# Border traps by charge pumping: what fixed pulse edges do

**Problem.** A p-channel transistor with a SiON gate dielectric has been under negative-bias stress. A trapezoidal gate pulse of frequency $f$ then drives its surface between accumulation and inversion, and $Q$ is the magnitude of the charge pumped per cycle through the gate area $A$. Border traps of uniform volume density $N_{bt}$ exchange charge by tunnelling with the time $\tau(x)=\tau_0e^{x/\lambda}$ at depth $x$. For fixed pulse edges their density follows from

$$N_{bt}=-\frac{1}{qA\lambda}\frac{dQ}{d\ln f}.$$

(a) Show where the fixed edges enter. (b) Derive the correction when each edge is instead a fixed fraction $r$ of the period. (c) Evaluate it for the model device below.

**Conventions and premises.** $q>0$ is the elementary charge. Rise and fall times both equal $t_e$, so the pulse stays at each level for $t_h=1/(2f)-t_e$. A border trap counts fully if $\tau(x)<t_h$ and not at all otherwise. Its energy is such that it loses no charge by thermal emission during the edges. Interface traps have a density $D_{it}$ per area and energy, uniform across the band gap, and they capture carriers completely at each level. Both densities stay constant during the frequency sweep.

## (a) Where the assumption enters (3 marks)

The condition $\tau(x)=t_h$ gives the depth reached,

$$x=\lambda\ln\frac{t_h}{\tau_0}.$$

The pumped charge is the sum of a border part and an interface part:

$$Q=qAN_{bt}\,x+Q_{it}(t_e).$$

With $t_e$ fixed, $Q_{it}$ does not depend on $f$ and drops out of the derivative. The border part gives

$$\frac{dQ}{d\ln f}=-\frac{qA\lambda N_{bt}}{1-2ft_e}.$$

For $ft_e\to0$ the depth becomes $x=\lambda\ln[1/(2f\tau_0)]$, and the slope becomes $-qA\lambda N_{bt}$, which is the stated result. The fixed edges therefore serve to remove the interface traps from the slope.

## (b) Edges that scale with the period (5 marks)

**Border part.** Now $t_e=r/f$ with $r<1/2$, so $t_h=(1/2-r)/f$. The depth is

$$x=\lambda\ln\frac{1/2-r}{f\tau_0},\qquad \frac{dx}{d\ln f}=-\lambda .$$

The factor $1/2-r$ shifts the depth by a constant and leaves the border slope at $-qA\lambda N_{bt}$.

**Interface part.** While the gate voltage passes between flat band $V_{FB}$ and threshold $V_T$, carriers can leave the traps by thermal emission. For a pulse amplitude $\Delta V$ this interval lasts

$$t_{em}=\beta t_e,\qquad \beta=\frac{|V_{FB}-V_T|}{\Delta V}.$$

Let $E$ be measured from mid-gap, and let electrons and holes have the same mid-gap emission rate $e_0$. With energy-independent capture cross-sections, detailed balance gives

$$e_n=e_0e^{E/kT},\qquad e_p=e_0e^{-E/kT}.$$

Follow one trap through a cycle:

1. In accumulation it is filled with an electron. On the falling edge it returns this electron to the conduction band with probability $1-e^{-e_nt_{em}}$.
2. In inversion it is emptied by hole capture. On the rising edge it keeps its hole with probability $e^{-e_pt_{em}}$, and then takes a new electron from the conduction band in accumulation.

The net number of electrons taken from the conduction band per cycle is the second probability minus the first:

$$P(E)=e^{-e_pt_{em}}+e^{-e_nt_{em}}-1.$$

Two successive emissions on one edge are left out. They would need $e_nt_{em}$ and $e_pt_{em}$ both of order one, whereas their product is $b^2$, with $b=e_0t_{em}\ll1$ as a premise.

Integration over a gap of width $E_g$ gives

$$Q_{it}=qAD_{it}\int_{-E_g/2}^{E_g/2}P(E)\,dE .$$

For the electron term, a change of $\ln b$ acts like a shift in energy:

$$\frac{\partial}{\partial\ln b}e^{-b\exp(E/kT)}=kT\frac{\partial}{\partial E}e^{-b\exp(E/kT)} .$$

Its integral therefore changes at the rate

$$kT\left[e^{-b\exp(E_g/2kT)}-e^{-b\exp(-E_g/2kT)}\right]\to-kT,$$

provided that $b\,e^{E_g/2kT}\gg1$ and $b\,e^{-E_g/2kT}\ll1$. The hole term gives the same by symmetry. Since $b\propto1/f$,

$$\frac{dQ_{it}}{d\ln f}=+2qAkTD_{it}.$$

**Result.** Faster edges leave less time for emission, so the interface charge rises with frequency while the border charge falls. The fixed-edge formula then returns the apparent density

$$\boxed{N_{app}=N_{bt}-\frac{2kTD_{it}}{\lambda}}$$

The correction to be added to the reading is $+2kTD_{it}/\lambda$.

## (c) Size in the stressed device (4 marks)

The temperature is 300 K, the edge fraction is $r=$ 0.1, and the voltage ratio is $\beta=$ 0.5. The parameters of the model device are assumed:

| Assumed parameter | Value |
|---|---|
| $\lambda$ | 0.1 nm |
| $\tau_0$ | 0.1 ns |
| $N_{bt}$ | 5 × 10¹⁸ cm⁻³ |
| $D_{it}$ | 2 × 10¹¹ eV⁻¹ cm⁻² |
| $e_0$ | 100 s⁻¹ |
| $E_g$ | 1.1 eV |
| SiON thickness | 2 nm |

The correction is

$$\frac{2kTD_{it}}{\lambda}=$$ 1.03 × 10¹⁸ cm⁻³,

so the formula returns $N_{app}=$ 3.97 × 10¹⁸ cm⁻³. This is 20.7 % below the density put into the model.

**Check with two frequencies.** Carrying out the energy integral under the same limits gives

$$Q_{it}=qAD_{it}W,\qquad W=-2kT(\ln b+\gamma),$$

where $\gamma$ is Euler's constant. The two contributions to $Q/(qA)$ are:

| Quantity | $f=$ 10 kHz | $f=$ 1000 kHz |
|---|---|---|
| Edge time $t_e$ (µs) | 10 | 0.100 |
| Depth $x$ (nm) | 1.29 | 0.829 |
| Energy window $W$ (eV) | 0.363 | 0.601 |
| Border part $N_{bt}x$ (cm⁻²) | 6.45 × 10¹¹ | 4.15 × 10¹¹ |
| Interface part $D_{it}W$ (cm⁻²) | 7.26 × 10¹⁰ | 1.20 × 10¹¹ |
| Sum $Q/(qA)$ (cm⁻²) | 7.18 × 10¹¹ | 5.35 × 10¹¹ |

Both depths lie inside the dielectric. The larger value of $b^2$, at the lower frequency, is 2.50 × 10⁻⁷, in line with the premise on double emission. Dividing the fall of the sum by $\lambda\ln(f_2/f_1)$ gives 3.97 × 10¹⁸ cm⁻³, the same $N_{app}$ as the boxed formula.

**Sign of the slope.** The apparent density vanishes when

$$D_{it}=\frac{\lambda N_{bt}}{2kT}=$$ 9.67 × 10¹¹ eV⁻¹ cm⁻².

Above this value $Q$ rises with frequency, and the fixed-edge formula returns a negative density although border traps are present. If stress raises $D_{it}$ by $\Delta D_{it}$ and $N_{bt}$ by $\Delta N_{bt}$ at unchanged $\lambda$ and $T$, the apparent increase is

$$\Delta N_{app}=\Delta N_{bt}-\frac{2kT\,\Delta D_{it}}{\lambda}.$$

With period-scaled edges, newly created interface traps thus hide part of the newly created border traps.

The frequency $f$ is varied for four values of $D_{it}$, and the pumped charge $Q/(qA)$ is plotted with $N_{bt}=$ 5 × 10¹⁸ cm⁻³, $r=$ 0.1, $\beta=$ 0.5, $T=$ 300 K and the other parameters of the model device held fixed. Although the border-trap density is the same for all four lines, the slope becomes less negative as $D_{it}$ grows, vanishes at $D_{it}=\lambda N_{bt}/(2kT)$ and is positive above this value.

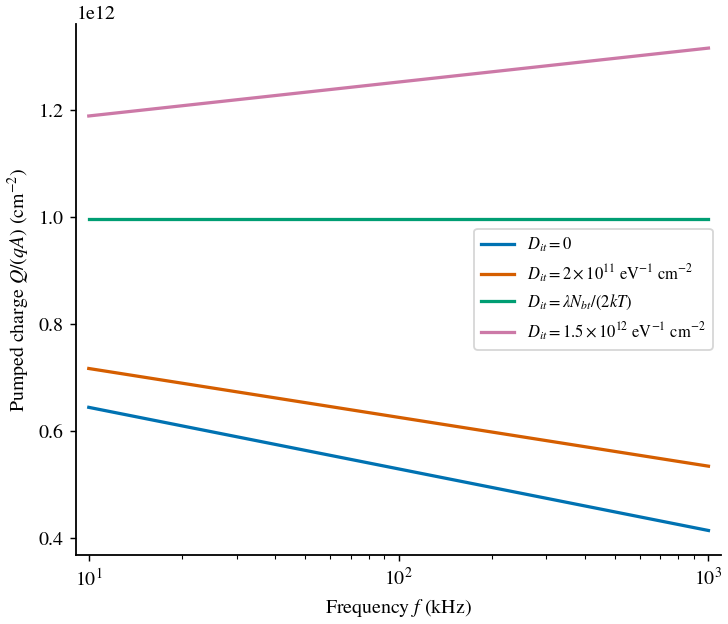

